# Appendix A. The Gaussian product theorem and the s–s overlap integral

## A.1 Premises and notation

A primitive s-type Gaussian with exponent $a$ and centre $\mathbf A$ is the function

$$
g_a(\mathbf r;\mathbf A)=\exp(-a r_A^2),\qquad r_A=|\mathbf r-\mathbf A|. \tag{A1}
$$

A second primitive $g_b(\mathbf r;\mathbf B)$ has exponent $b$, centre $\mathbf B$ and $r_B=|\mathbf r-\mathbf B|$. The derivation rests on three premises.

1. The exponents $a$ and $b$ are real and positive.
2. The centres $\mathbf A$ and $\mathbf B$ are fixed points of three-dimensional Euclidean space, and they may coincide.
3. The overlap of two real functions $f$ and $g$ is $\langle f|g\rangle=\int f g\,d^3r$, taken over all space. A function is normalised when $\langle f|f\rangle=1$, and normalisation constants are chosen positive.

Lengths are given in bohr and exponents in bohr$^{-2}$, so that the argument of every exponential is dimensionless. For a pair of primitives we define

$$
p=a+b,\qquad \mu=\frac{ab}{p},\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p}, \tag{A2}
$$

together with the distances $R_{AB}=|\mathbf A-\mathbf B|$ and $r_P=|\mathbf r-\mathbf P|$. We call $p$ the total exponent, $\mu$ the reduced exponent and $\mathbf P$ the product centre. Premise 1 gives $p>0$, so the divisions in (A2) are defined. The square of a vector means its scalar product with itself.

## A.2 The product theorem

Exponents add when exponentials are multiplied. The product of the two primitives is therefore $\exp(-Q)$, with

$$
Q=a\,(\mathbf r-\mathbf A)^2+b\,(\mathbf r-\mathbf B)^2 . \tag{A3}
$$

The aim is to write $Q$ as a single square containing $\mathbf r$ plus a term independent of $\mathbf r$.

**Step 1: expansion.** Expanding both squares and collecting powers of $\mathbf r$ gives

$$
Q=(a+b)\,\mathbf r^2-2\,\mathbf r\cdot(a\mathbf A+b\mathbf B)+a\mathbf A^2+b\mathbf B^2 .
$$

By (A2) the coefficient of $\mathbf r^2$ is $p$, and the vector in the linear term is $p\mathbf P$.

**Step 2: completing the square.** Since $p\,\mathbf r^2-2p\,\mathbf r\cdot\mathbf P=p\,(\mathbf r-\mathbf P)^2-p\mathbf P^2$, we have

$$
Q=p\,r_P^2+\Delta,\qquad \Delta=a\mathbf A^2+b\mathbf B^2-p\mathbf P^2 . \tag{A4}
$$

The remainder $\Delta$ does not contain $\mathbf r$.

**Step 3: the remainder.** Multiplying $\Delta$ by $p$ and inserting the definition of $\mathbf P$ gives

$$
\begin{aligned}
p\,\Delta&=(a+b)(a\mathbf A^2+b\mathbf B^2)-(a\mathbf A+b\mathbf B)^2\\
&=(a^2+ab)\mathbf A^2+(ab+b^2)\mathbf B^2-a^2\mathbf A^2-2ab\,\mathbf A\cdot\mathbf B-b^2\mathbf B^2\\
&=ab\,(\mathbf A^2-2\,\mathbf A\cdot\mathbf B+\mathbf B^2)=ab\,R_{AB}^2 .
\end{aligned}
$$

Hence $\Delta=\mu R_{AB}^2$, and

$$
a\,r_A^2+b\,r_B^2=\mu R_{AB}^2+p\,r_P^2 . \tag{A5}
$$

**Step 4: exponentiation.** Taking the exponential of the negative of each side yields the **Gaussian product theorem**,

$$
\boxed{\;\exp(-a r_A^2)\,\exp(-b r_B^2)=\exp(-\mu R_{AB}^2)\,\exp(-p\,r_P^2)\;} \tag{A6}
$$

The product of two s Gaussians is thus one s Gaussian, centred at $\mathbf P$ and multiplied by the constant

$$
K_{ab}=\exp(-\mu R_{AB}^2). \tag{A7}
$$

This representation is unique. If the product also equals $K'\exp[-p'(\mathbf r-\mathbf P')^2]$, the logarithms of the two forms are the same polynomial in $\mathbf r$. Comparing the quadratic terms gives $p'=p$, the linear terms then give $\mathbf P'=\mathbf P$, and the constant terms give $K'=K_{ab}$.

The position of the product centre follows from (A2):

$$
\mathbf P-\mathbf A=\frac{b}{p}\,(\mathbf B-\mathbf A),\qquad 
\mathbf P-\mathbf B=\frac{a}{p}\,(\mathbf A-\mathbf B). \tag{A8}
$$

The fractions $b/p$ and $a/p$ are positive and sum to one. For distinct centres, $\mathbf P$ therefore lies on the segment joining them, nearer to the centre with the larger exponent, and at the midpoint when $a=b$. Because $\exp(-p\,r_P^2)$ takes its greatest value, one, at $\mathbf r=\mathbf P$, the constant $K_{ab}$ is the maximum of the product.

## A.3 The Gaussian integral

Equation (A6) reduces the overlap to an integral over a single Gaussian. Consider first the one-dimensional integral

$$
J(p)=\int_{-\infty}^{\infty}e^{-px^2}\,dx,\qquad p>0 .
$$

It converges, because $(\sqrt p\,|x|-1)^2\ge 0$ implies $e^{-px^2}\le e^{1-2\sqrt p\,|x|}$, and the right-hand side is integrable.

By Tonelli's theorem, the multiple integral of a non-negative measurable function equals the iterated integral taken in any order. The square of $J$ is accordingly an integral over the plane. In polar coordinates $(\rho,\varphi)$, with area element $\rho\,d\rho\,d\varphi$, it becomes

$$
J^2=\iint e^{-p(x^2+y^2)}\,dx\,dy
=2\pi\int_0^\infty \rho\,e^{-p\rho^2}\,d\rho
=2\pi\left[-\frac{e^{-p\rho^2}}{2p}\right]_0^\infty=\frac{\pi}{p}.
$$

The integrand of $J$ is positive, so $J=(\pi/p)^{1/2}$. In three dimensions $e^{-p\mathbf u^2}$ is a product of three such functions, one for each Cartesian component of $\mathbf u$, and the same theorem gives

$$
\int e^{-p\mathbf u^2}\,d^3u=J^3=\left(\frac{\pi}{p}\right)^{3/2}. \tag{A9}
$$

The width of a Gaussian follows from its second moment. Integration by parts, with $x\,e^{-px^2}=-(2p)^{-1}\,d(e^{-px^2})/dx$ and vanishing boundary terms, gives $\int_{-\infty}^{\infty}x^2e^{-px^2}dx=J/(2p)$. The three components contribute equally to $\mathbf u^2$, so

$$
\int \mathbf u^2\,e^{-p\mathbf u^2}\,d^3u=\frac{3}{2p}\left(\frac{\pi}{p}\right)^{3/2}. \tag{A10}
$$

## A.4 Overlap of unnormalised primitives

Let $\tilde S_{ab}$ denote the overlap of $g_a(\mathbf r;\mathbf A)$ and $g_b(\mathbf r;\mathbf B)$. We insert (A6) and take the constant $K_{ab}$ outside the integral:

$$
\tilde S_{ab}=\int e^{-a r_A^2}\,e^{-b r_B^2}\,d^3r=K_{ab}\int e^{-p(\mathbf r-\mathbf P)^2}\,d^3r .
$$

The substitution $\mathbf u=\mathbf r-\mathbf P$ is a translation. It has unit Jacobian and maps the whole space onto itself, so the remaining integral is (A9). The result is

$$
\boxed{\;\tilde S_{ab}=\left(\frac{\pi}{p}\right)^{3/2}\exp(-\mu R_{AB}^2)\;} \tag{A11}
$$

This overlap has the dimension of a volume. The centres enter through their distance $R_{AB}$, so a rigid translation or rotation of the pair leaves the overlap unchanged. Both $p$ and $\mu$ are symmetric in $a$ and $b$, so exchanging the two exponents between the centres also leaves it unchanged.

## A.5 Overlap of normalised primitives

The overlap of a primitive with itself is the case $b=a$, $\mathbf B=\mathbf A$ of (A11). Then $p=2a$ and $R_{AB}=0$, which gives $\langle g_a|g_a\rangle=(\pi/2a)^{3/2}$. The normalised primitive is therefore

$$
\phi_a(\mathbf r;\mathbf A)=N_a\,e^{-a r_A^2},\qquad N_a=\left(\frac{2a}{\pi}\right)^{3/4}. \tag{A12}
$$

Equation (A10) with $p=2a$ shows that the density $\phi_a^2$ has the mean square radius $3/(4a)$. We accordingly call a primitive tighter when its exponent is larger and more diffuse when its exponent is smaller.

The overlap of two normalised primitives is $S_{ab}=N_aN_b\tilde S_{ab}$. Writing every prefactor as a power $3/4$ makes the factors of $\pi$ cancel:

$$
N_aN_b\left(\frac{\pi}{p}\right)^{3/2}
=\left(\frac{4ab}{\pi^2}\right)^{3/4}\left(\frac{\pi^2}{p^2}\right)^{3/4}
=\left(\frac{4ab}{p^2}\right)^{3/4}.
$$

With $p=a+b$ we obtain the dimensionless result

$$
\boxed{\;S_{ab}=\left[\frac{4ab}{(a+b)^2}\right]^{3/4}\exp(-\mu R_{AB}^2)\;} \tag{A13}
$$

The algebra leading to (A6) used $p\neq0$, the integration leading to (A11) used $p>0$, and the normalisation used $a>0$ and $b>0$ separately. Under premises 1–3, all three results hold at every separation $R_{AB}\ge0$.

## A.6 Consequences for a pair of primitives

**Factorisation and bounds.** Equation (A13) has the form $S_{ab}=M_{ab}K_{ab}$. The identity $4ab=(a+b)^2-(a-b)^2$ puts the first factor in the form

$$
M_{ab}=\left[\frac{4ab}{(a+b)^2}\right]^{3/4}=\left[1-\left(\frac{a-b}{a+b}\right)^2\right]^{3/4}. \tag{A14}
$$

This is the overlap of the two functions when they share a centre, and it is fixed by the ratio of the exponents. Positive exponents satisfy $|a-b|<a+b$, so $0<M_{ab}\le1$, with equality for $a=b$. Likewise $\mu>0$ gives $0<K_{ab}\le1$, with equality for $R_{AB}=0$. Hence

$$
0<S_{ab}\le1,
$$

and the upper bound is reached if and only if both the exponents and the centres coincide. For equal exponents, $M_{aa}=1$ and $\mu=a/2$, so that $S_{aa}=\exp(-aR_{AB}^2/2)$.

**The overlap distribution.** Combining (A6), (A11) and (A12) gives

$$
\phi_a(\mathbf r;\mathbf A)\,\phi_b(\mathbf r;\mathbf B)=S_{ab}\left(\frac{p}{\pi}\right)^{3/2}e^{-p\,r_P^2}. \tag{A15}
$$

By (A9), the function multiplying $S_{ab}$ integrates to one. The product is thus a spherical distribution of total weight $S_{ab}$ and centroid $\mathbf P$. By (A10), its mean square radius about $\mathbf P$ is $3/(2p)$, independent of the separation. Moving the centres apart lowers the weight of the distribution and leaves its width unchanged.

**The exponent of greatest overlap.** Hold $a$ and $R_{AB}$ fixed and vary $b$. With $\partial\mu/\partial b=a^2/p^2$, the logarithmic derivative of (A13) is

$$
\frac{\partial\ln S_{ab}}{\partial b}
=\frac34\left(\frac1b-\frac2p\right)-\frac{a^2R_{AB}^2}{p^2}
=\frac{3(a^2-b^2)-4a^2R_{AB}^2\,b}{4b\,p^2}.
$$

The denominator is positive. The numerator tends to $3a^2$ as $b\to0$ and decreases strictly and without bound as $b$ grows. It therefore has a single positive zero $b_*$, below which the overlap rises with $b$ and above which it falls. Solving the quadratic equation gives

$$
b_*=a\left(\sqrt{1+t^2}-t\right)=\frac{a}{\sqrt{1+t^2}+t},\qquad t=\frac23\,aR_{AB}^2 . \tag{A16}
$$

On a common centre $t=0$ and $b_*=a$. At any non-zero separation $b_*<a$, so the partner that overlaps best with a given primitive is more diffuse than that primitive.

## A.7 Contracted functions

A contracted s function is a fixed linear combination of primitives on one centre. We place the same contraction on $\mathbf A$ and on $\mathbf B$, with exponents $\alpha_1,\dots,\alpha_n$ and positive coefficients $d_1,\dots,d_n$. By convention the coefficients multiply normalised primitives:

$$
\chi_A(\mathbf r)=D^{-1/2}\sum_{i=1}^n d_i\,\phi_{\alpha_i}(\mathbf r;\mathbf A),
$$

and likewise for $\chi_B$. Subscripts $ij$ denote pair quantities evaluated with $a=\alpha_i$ and $b=\alpha_j$, and $N_i$ stands for $N_{\alpha_i}$.

The overlap is linear in each of its arguments, and primitives on a common centre have the overlap $M_{ij}$. The condition $\langle\chi_A|\chi_A\rangle=1$ therefore fixes

$$
D=\sum_{i,j}d_id_jM_{ij}. \tag{A17}
$$

In the same way, (A13) gives the overlap $s=\langle\chi_A|\chi_B\rangle$ as $D^{-1}\sum_{i,j}d_id_jM_{ij}K_{ij}$. The terms $ij$ and $ji$ are equal and can be combined:

$$
s=\sum_{i\le j}w_{ij}\,e^{-\mu_{ij}R_{AB}^2},\qquad 
w_{ij}=\frac{(2-\delta_{ij})\,d_id_jM_{ij}}{D}, \tag{A18}
$$

where $\delta_{ij}$ is the Kronecker symbol. The weights $w_{ij}$ are positive and independent of the separation, and by (A17) they sum to one. Thus $s$ is a weighted mean of the factors $K_{ij}$. It equals one at $R_{AB}=0$ and decreases strictly towards zero as the separation grows.

The overlap matrix of the basis $\{\chi_A,\chi_B\}$ is

$$
\mathbf S=\begin{pmatrix}1&s\\ s&1\end{pmatrix}.
$$

Multiplication shows that $(1,1)$ and $(1,-1)$ are eigenvectors, with eigenvalues $1+s$ and $1-s$. Both eigenvalues are positive for $R_{AB}>0$, so the two functions are then linearly independent. The sum and difference $\chi_A\pm\chi_B$ have squared norms $2(1\pm s)$, and their mutual overlap is $1-s+s-1=0$. An orthonormal pair is therefore

$$
\psi_\pm=c_\pm(\chi_A\pm\chi_B),\qquad c_\pm=[2(1\pm s)]^{-1/2}. \tag{A19}
$$

## A.8 A radial form independent of the product theorem

The overlap can also be reduced to a one-dimensional integral without (A6), which provides a check on (A18). For $R=R_{AB}>0$, take spherical coordinates about $\mathbf A$ with the polar axis pointing to $\mathbf B$. Write $r=r_A$, and let $u$ be the cosine of the polar angle. The law of cosines gives $r_B^2=r^2+R^2-2rRu$, and the angular integral of the second primitive is

$$
2\pi\int_{-1}^{1}e^{-b(r^2+R^2-2rRu)}\,du
=\frac{\pi}{b\,rR}\left[e^{-b(r-R)^2}-e^{-b(r+R)^2}\right].
$$

The function $\chi_A$ does not depend on the angles. Multiplying by $r^2\chi_A(r)$, summing over the primitives of $\chi_B$ and integrating over $r$ gives

$$
s=\frac{\pi}{R\sqrt D}\sum_{j=1}^n\frac{d_jN_j}{\alpha_j}\int_0^\infty r\,\chi_A(r)\left[e^{-\alpha_j(r-R)^2}-e^{-\alpha_j(r+R)^2}\right]dr . \tag{A20}
$$

## A.9 Numerical illustration: H₂ with STO-3G exponents

Two hydrogen nuclei are placed at the given separation $R_{AB}$ = 1.4 bohr. Each carries three primitives with the given STO-3G exponents $\alpha_1$ = 3.425, $\alpha_2$ = 0.624 and $\alpha_3$ = 0.169 bohr$^{-2}$.

Take first $\alpha_1$ on $\mathbf A$ and $\alpha_2$ on $\mathbf B$. Equation (A2) gives $p$ = 4.049 bohr$^{-2}$ and $\mu$ = 0.5278 bohr$^{-2}$. By (A8) the product centre lies 0.2158 bohr from $\mathbf A$, and by (A7) the product of the unnormalised primitives has the height $K_{12}$ = 0.3554 there. Equation (A11) gives $\tilde S_{12}$ = 0.2429 bohr$^3$. Multiplication by $N_1$ = 1.794 bohr$^{-3/2}$ and $N_2$ = 0.5004 bohr$^{-3/2}$ yields $S_{12}$ = 0.2181, the value that (A13) gives directly.

The nine pairs of primitives reduce to six by exchange symmetry. In the table, $\alpha_i$ is on $\mathbf A$ and $\alpha_j$ on $\mathbf B$, and $R_{AP}$ is the distance from $\mathbf A$ to $\mathbf P$. Exchanging the exponents replaces $R_{AP}$ by $R_{AB}-R_{AP}$ and leaves the other entries unchanged.

| $i,j$ | $p$ (bohr$^{-2}$) | $\mu$ (bohr$^{-2}$) | $R_{AP}$ (bohr) | $M_{ij}$ | $K_{ij}$ | $S_{ij}$ |
|---|---|---|---|---|---|---|
| 1, 1 | 6.850 | 1.7125 | 0.700 | 1 | 0.0349 | 0.0349 |
| 1, 2 | 4.049 | 0.5278 | 0.216 | 0.6136 | 0.3554 | 0.2181 |
| 1, 3 | 3.594 | 0.1611 | 0.066 | 0.2755 | 0.7293 | 0.2009 |
| 2, 2 | 1.248 | 0.3120 | 0.700 | 1 | 0.5425 | 0.5425 |
| 2, 3 | 0.793 | 0.1330 | 0.298 | 0.7412 | 0.7706 | 0.5711 |
| 3, 3 | 0.338 | 0.0845 | 0.700 | 1 | 0.8474 | 0.8474 |

The two tightest primitives have the smallest overlap, and the two most diffuse have the largest. For $a=\alpha_1$, equation (A16) gives $b_*$ = 0.378 bohr$^{-2}$. Since $b_*<\alpha_2<\alpha_1$, both exponents lie on the falling side of the maximum, which accounts for $S_{12}>S_{11}$.

To form contracted functions we assume the model coefficients $d_1$ = 0.154, $d_2$ = 0.535 and $d_3$ = 0.445; the remaining numbers belong to this model contraction. Equation (A17) gives $D$ = 0.99976, and the terms of (A18) are as follows.

| $i,j$ | Weight $w_{ij}$ | Contribution $w_{ij}K_{ij}$ |
|---|---|---|
| 1, 1 | 0.0237 | 0.0008 |
| 1, 2 | 0.1011 | 0.0359 |
| 1, 3 | 0.0378 | 0.0275 |
| 2, 2 | 0.2863 | 0.1553 |
| 2, 3 | 0.3530 | 0.2720 |
| 3, 3 | 0.1981 | 0.1678 |

The mixed pair 2, 3 makes the largest contribution, and the three pairs built from $\alpha_2$ and $\alpha_3$ together supply 90.2 percent of the total. Summing the six terms before rounding gives $s$ = 0.65949. Numerical quadrature of the radial form (A20) gives 0.65949, in agreement.

Compared with the overlaps $S_{ii}$ of equal primitives, the contracted overlap $s$ falls with separation more slowly than $S_{11}$ and $S_{22}$ but faster than $S_{33}$. The figure shows these overlaps against $R_{AB}$ with the exponents and coefficients held fixed, and the vertical line marks $R_{AB}$ = 1.4 bohr. All four start at one, whereas the mixed overlap $S_{12}$ starts at $M_{12}$ = 0.6136 and, having the smaller reduced exponent, already exceeds $S_{11}$ at the marked separation.

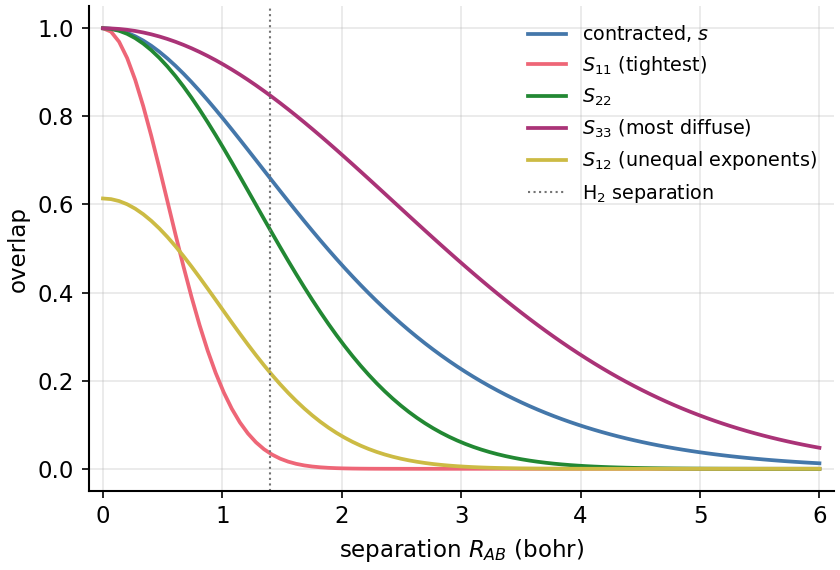

The overlap matrix of this model of H₂ therefore has the eigenvalues $1+s$ = 1.6595 and $1-s$ = 0.3405, and the orthonormal orbitals (A19) have the coefficients $c_+$ = 0.5489 and $c_-$ = 1.2118.